\textbf{Student.} A void opens in a copper tree and the current keeps running. Why should the void ever stop growing?

\textbf{Lecturer.} Because the atoms that leave the void must fit into the rest of the tree. They build up a stress gradient that opposes the electron wind. Let me state the premises.

A tree is a connected piece of copper whose outer ends and side walls let no atoms through. Its copper volume is $v$. One void sits at node $c$, and its metal edge has the potential $V_c$. The branch currents and the temperature are held fixed, and no other void or extrusion forms. Before the current is switched on, the copper carries a uniform hydrostatic stress $\sigma_T$ at the operating temperature. Stress is positive in tension.

\textbf{Student.} And the sign of the effective charge?

\textbf{Lecturer.} I take $e>0$ and $Z^*>0$, with $-eZ^*$ as the effective charge of an atom. In the field $-\partial V/\partial s$ along a branch coordinate $s$, the electrical force is then $+eZ^*\,\partial V/\partial s$. It points to higher potential, as the electron flow does.

The chemical potential of an atom is taken as $\mu=\mu_0-\Omega\sigma$, with $\Omega$ the atomic volume. Its negative gradient adds a force $\Omega\,\partial\sigma/\partial s$, so the total force is
\begin{equation}
F=\Omega\,\frac{\partial\sigma}{\partial s}+eZ^*\frac{\partial V}{\partial s}.
\label{force}
\end{equation}
With diffusivity $D$ and, to leading order, $1/\Omega$ atoms per volume, the atomic flux is
\begin{equation}
J=\frac{D}{\Omega k_{\mathrm B}T}\,F
=\frac{D}{k_{\mathrm B}T}\left(\frac{\partial\sigma}{\partial s}
+\frac{eZ^*}{\Omega}\frac{\partial V}{\partial s}\right).
\label{flux}
\end{equation}

\textbf{Student.} Set $J=0$ and you have your final state. But what fixes the constant of integration?

\textbf{Lecturer.} The void does. Its surface carries no traction, and I leave surface energy out of the model, so $\sigma=0$ at $c$. Zero flux makes $\sigma+(eZ^*/\Omega)V$ uniform through the connected copper. Its value at $c$ is $(eZ^*/\Omega)V_c$, and hence
\begin{equation}
\sigma_\infty=\frac{eZ^*}{\Omega}\,(V_c-V).
\label{profile}
\end{equation}
Copper at a higher potential than the void edge ends up in compression.

\subsection*{From stress to atoms}

\textbf{Student.} A stress profile is not a volume. Which modulus turns one into the other? The bulk modulus of copper?

\textbf{Lecturer.} That would be the answer for rigid walls. Let the walls yield as well. Consider an element of the trench with volume $dv$ at zero stress, and let the pressure in it be $p=-\sigma$. The trench element grows to $dv\,(1+p/K_s)$, where $K_s$ describes the stiffness of the surroundings. The volume per atom shrinks to $\Omega(1-p/K)$, where $K$ is the bulk modulus of copper. The number of atoms in the element is the ratio of the two. To first order in $p$,
\begin{equation}
dN=\frac{dv}{\Omega}\,\frac{1+p/K_s}{1-p/K}
=\frac{dv}{\Omega}\left(1-\frac{\sigma}{B}\right),
\qquad \frac1B=\frac1K+\frac1{K_s}.
\label{atoms}
\end{equation}
Tension means a deficit of atoms, and compression means a surplus. I take $B$ as uniform over the tree. All copper and void volumes below refer to the trench at zero stress.

\textbf{Student.} For $K$ you need an isotropic solid. Copper grains are not elastically isotropic.

\textbf{Lecturer.} For a uniform dilation a cubic crystal is enough. Give each cubic axis the same strain $\epsilon$. Each normal stress is then $(C_{11}+2C_{12})\epsilon$, and the relative volume change is $3\epsilon$. Their ratio is
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3}.
\label{bulk}
\end{equation}
Both the strain and the stress are isotropic here, so the orientation of the grain drops out.

\subsection*{Does the tree reach this state?}

\textbf{Student.} You guessed a state without flux. Perhaps the tree settles into some other state, with atoms still moving.

\textbf{Lecturer.} Let us test that. Within a branch, conservation of atoms reads $\partial n/\partial t=-\partial J/\partial s$, with $n=(1-\sigma/B)/\Omega$. Inserting \eqref{flux} and subtracting the state \eqref{profile}, we get for $u=\sigma-\sigma_\infty$
\begin{equation}
\frac{\partial u}{\partial t}=\frac{\partial}{\partial s}
\left(\kappa\,\frac{\partial u}{\partial s}\right),
\qquad \kappa=\frac{D B\,\Omega}{k_{\mathrm B}T}>0.
\label{diffusion}
\end{equation}
I neglect the change of the copper's length by the void here, which is of first order in $\sigma/B$. At the void $u=0$. At a blocked end $\partial u/\partial s=0$. At every other node $u$ is continuous, and the outward values of $a\kappa\,\partial u/\partial s$ sum to zero, where $a$ is the copper cross-section of a branch.

Now take $W=\tfrac12\int u^2\,dv$. Integration by parts leaves no node terms, by those same conditions:
\begin{equation}
\frac{dW}{dt}=-\sum_{\text{branches}}\int a\,\kappa
\left(\frac{\partial u}{\partial s}\right)^2 ds .
\label{decay}
\end{equation}

\textbf{Student.} So $W$ falls. It could still level off above zero.

\textbf{Lecturer.} It cannot. Let every point of the tree be reachable from $c$ by a path no longer than $d$, and let $m>0$ be the smallest value of $a\kappa$. Since $u$ starts from zero at $c$, the Cauchy--Schwarz inequality along the path gives
\begin{equation}
u^2\le d\sum\int\left(\frac{\partial u}{\partial s}\right)^2 ds
\le\frac{d}{m}\sum\int a\,\kappa\left(\frac{\partial u}{\partial s}\right)^2 ds .
\end{equation}
Integrate over the copper volume and insert \eqref{decay}:
\begin{equation}
2W\le-\frac{v\,d}{m}\,\frac{dW}{dt}
\quad\Longrightarrow\quad
\frac{dW}{dt}\le-\frac{2m}{v\,d}\,W .
\end{equation}
So $W$ decays at least exponentially, and the stress tends to $\sigma_\infty$ in the mean square. By Cauchy--Schwarz once more, its volume average tends to that of $\sigma_\infty$. The diffusivity enters the rate of approach, while \eqref{profile} does not contain it.

\subsection*{The volume}

\textbf{Student.} When the void nucleates, the stress is no longer $\sigma_T$. Some of the copper has already been pushed along the line. Shouldn't you start from that moment?

\textbf{Lecturer.} The atom count is the same at that moment as at the start, because no atoms cross the boundary of the tree. We can therefore compare the start with the end. Let the void take up the volume $v_{\mathrm{void}}$. By \eqref{atoms},
\begin{equation}
v\left(1-\frac{\sigma_T}{B}\right)
=\int_{v-v_{\mathrm{void}}}\left(1-\frac{\sigma_\infty}{B}\right)dv .
\label{count}
\end{equation}
The integral runs over the remaining copper. Its first term is $v-v_{\mathrm{void}}$, so
\begin{equation}
v_{\mathrm{void}}=\frac{1}{B}\left(v\,\sigma_T
-\int_{v-v_{\mathrm{void}}}\sigma_\infty\,dv\right).
\label{voidraw}
\end{equation}
The void fraction $v_{\mathrm{void}}/v$ is thus of first order in $\sigma/B$. Extending the last integral over all of $v$ changes the result in second order. With the volume average
\begin{equation}
V_{\mathrm{avg}}=\frac1v\int V\,dv
\end{equation}
and \eqref{profile}, the leading order is
\begin{equation}
\boxed{\;v_{\mathrm{void}}=\frac{v}{B}\left[\sigma_T
+\frac{eZ^*}{\Omega}\,\bigl(V_{\mathrm{avg}}-V_c\bigr)\right]\;}
\label{result}
\end{equation}
The bracket must be positive. A negative value would demand a negative void volume, so the assumed state with a void at zero stress would not exist.

\textbf{Student.} Is $V_{\mathrm{avg}}$ the mean of the node voltages?

\textbf{Lecturer.} Not in general. In a branch of uniform section and resistivity, $V$ is linear, so its average is the mean of its two end values. The branches are then weighted with their copper volumes $v_i$:
\begin{equation}
V_{\mathrm{avg}}=\frac{1}{v}\sum_i v_i\,\frac{V_{i,1}+V_{i,2}}{2}.
\end{equation}
Of two branches with the same length and copper height, the wider one therefore has the larger weight.

\subsection*{What the liner does}

\textbf{Student.} A void across the whole line is an open circuit. Then the current stops, and so does your argument.

\textbf{Lecturer.} Here the conducting liner enters. Take one line of length $L$, copper section $A_{\mathrm{Cu}}$ and liner section $A_{\mathrm{Ta}}$, with the void at the cathode end. The void spans the copper over the length $\ell$, so $\ell/L=v_{\mathrm{void}}/v$. Over that length the liner carries the whole current. Elsewhere the two metals conduct in parallel, with
\begin{equation}
g=\frac{A_{\mathrm{Cu}}}{\rho_{\mathrm{Cu}}}
+\frac{A_{\mathrm{Ta}}}{\rho_{\mathrm{Ta}}},
\qquad R_0=\frac{L}{g}
\end{equation}
for the conductance times length and the resistance of the intact line.

\textbf{Student.} But then there is a large voltage drop across the void. Doesn't it belong in $V_{\mathrm{avg}}-V_c$?

\textbf{Lecturer.} No. That drop lies in the liner, between the terminal and the copper edge. The difference in \eqref{result} is taken within the copper, starting at that edge. At fixed current the gradient in the remaining copper is unchanged.

The drop does count in the resistance. Replacing a length $\ell$ of the parallel pair by liner alone gives
\begin{equation}
\frac{\Delta R}{R_0}
=\frac{\ell}{L}\left(\frac{\rho_{\mathrm{Ta}}\,g}{A_{\mathrm{Ta}}}-1\right)
=\frac{v_{\mathrm{void}}}{v}\,
\frac{\rho_{\mathrm{Ta}}A_{\mathrm{Cu}}}{\rho_{\mathrm{Cu}}A_{\mathrm{Ta}}} .
\label{rise}
\end{equation}

\textbf{Student.} You chose the shape of the void. A long, shallow void of the same volume might be worse.

\textbf{Lecturer.} Suppose each cross-section is an equipotential, and the void removes the fraction $f$ of the copper there. Write $g_{\mathrm C}=A_{\mathrm{Cu}}/\rho_{\mathrm{Cu}}$ and $g_{\mathrm L}=A_{\mathrm{Ta}}/\rho_{\mathrm{Ta}}$. The resistance per length is $1/[g_{\mathrm L}+(1-f)g_{\mathrm C}]$. Compare it with a mixture of intact and fully voided sections that has the same void volume:
\begin{equation}
\frac{1-f}{g_{\mathrm C}+g_{\mathrm L}}+\frac{f}{g_{\mathrm L}}
-\frac{1}{g_{\mathrm L}+(1-f)g_{\mathrm C}}
=\frac{f(1-f)\,g_{\mathrm C}^2}
{g_{\mathrm L}(g_{\mathrm C}+g_{\mathrm L})[g_{\mathrm L}+(1-f)g_{\mathrm C}]}\ge0 .
\end{equation}
For a given volume, the spanning void therefore gives the highest resistance in this model.

\textbf{Student.} So if the resistance is acceptable, the tree survives?

\textbf{Lecturer.} The resistance is one of three conditions on the saturated state. By \eqref{profile}, a node with $V<V_c$ is in tension, and this tension must stay below the threshold for a second void. The compression at the highest potential must stay below the threshold for extrusion:
\begin{equation}
\frac{eZ^*}{\Omega}(V_c-V_{\min})<\sigma_{\mathrm{crit}},\qquad
\frac{eZ^*}{\Omega}(V_{\max}-V_c)<\sigma_{\mathrm{ext}} .
\label{limits}
\end{equation}
With the void at the lowest potential, the first condition holds for any positive $\sigma_{\mathrm{crit}}$.

\subsection*{A copper line with a tantalum liner}

\textbf{Student.} Then put numbers in. Take a line of 50 micrometres, with the void at its cathode end.

\textbf{Lecturer.} The copper current density is set to 5~mA/\textmu m$^2$, and the circuit accepts a resistance rise of 30\,\%. The rest of the model is as follows.
\begin{itemize}
\item Assumed geometry: copper 100~nm wide and 100~nm high, with a liner 10~nm thick outside it on the bottom and both sides.
\item Assumed transport data: $\rho_{\mathrm{Cu}}=30$~ohm\,nm, $\rho_{\mathrm{Ta}}=400$~ohm\,nm and $Z^*=1$.
\item Assumed mechanical data: $\Omega=0.012$~nm$^3$, $\sigma_T=100$~MPa, $K_s=40$~GPa and $\sigma_{\mathrm{ext}}=300$~MPa.
\item Compiled room-temperature values listed by Blaschke, used here as the elastic constants of the model: $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa.
\end{itemize}
Equation \eqref{bulk} gives $K=137$~GPa, and \eqref{atoms} gives $B=31.0$~GPa.

The potential rises linearly from the void edge. To leading order the copper has the full length $L$, so
\begin{equation}
V_{\mathrm{avg}}-V_c=\frac{\rho_{\mathrm{Cu}}\,j\,L}{2}
=3.75\ \mathrm{mV}.
\end{equation}
Multiplied by $eZ^*/\Omega$, this is 50.1~MPa. The bracket in \eqref{result} is 150~MPa, and the copper volume is $v=0.500$~\textmu m$^3$. Hence
\begin{equation}
\frac{v_{\mathrm{void}}}{v}=0.485\,\%,\qquad
v_{\mathrm{void}}=0.00242\ \text{\textmu m}^3,\qquad
\ell=242\ \mathrm{nm}.
\end{equation}

\textbf{Student.} You used the full length although the void has eaten part of it. How much does that cost?

\textbf{Lecturer.} Keep the shortened copper in \eqref{count}. With $x=\ell/L$ and $\gamma=eZ^*\rho_{\mathrm{Cu}}jL/(\Omega B)$, the balance becomes
\begin{equation}
x=\frac{\sigma_T}{B}+\frac{\gamma}{2}(1-x)^2 .
\end{equation}
The leading-order fraction is $x_0=\sigma_T/B+\gamma/2$. Subtraction gives $(x_0-x)/x=\gamma(1-x/2)<\gamma$. Here $\gamma=0.323\,\%$, so \eqref{result} overstates the void of this linear model by less than that fraction.

\textbf{Student.} And the verdict?

\textbf{Lecturer.} The liner section is 3200~nm$^2$. The intact line has 146~ohm, and the line with the saturated void has 176~ohm. By \eqref{rise},
\begin{equation}
\frac{\Delta R}{R_0}=20.2\,\%,
\end{equation}
which is below the accepted 30\,\%. The compression at the anode is 100~MPa, below the assumed extrusion threshold. The void lies at the lowest potential, so no other point of the copper is in tension. Under the stated premises, this model line keeps its saturated void and meets all three conditions.

The resistance rise $\Delta R/R_0$ with the saturated void is plotted against the line length $L$ for copper current densities of 5 and 2.5~mA/\textmu m$^2$, with the cross-section, $\sigma_T$ and the material data held at the values above. Both lines start from the same contribution of the thermal stress, and the higher current density gives the steeper slope. At 5~mA/\textmu m$^2$ the accepted rise is reached at a length of 123~\textmu m.

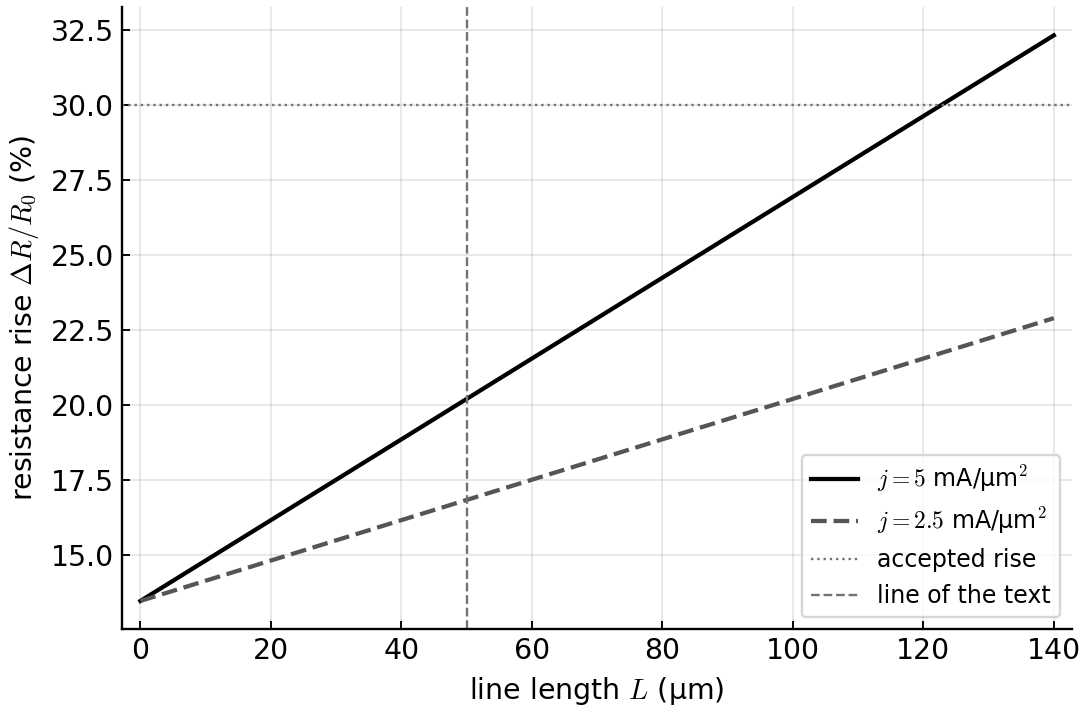

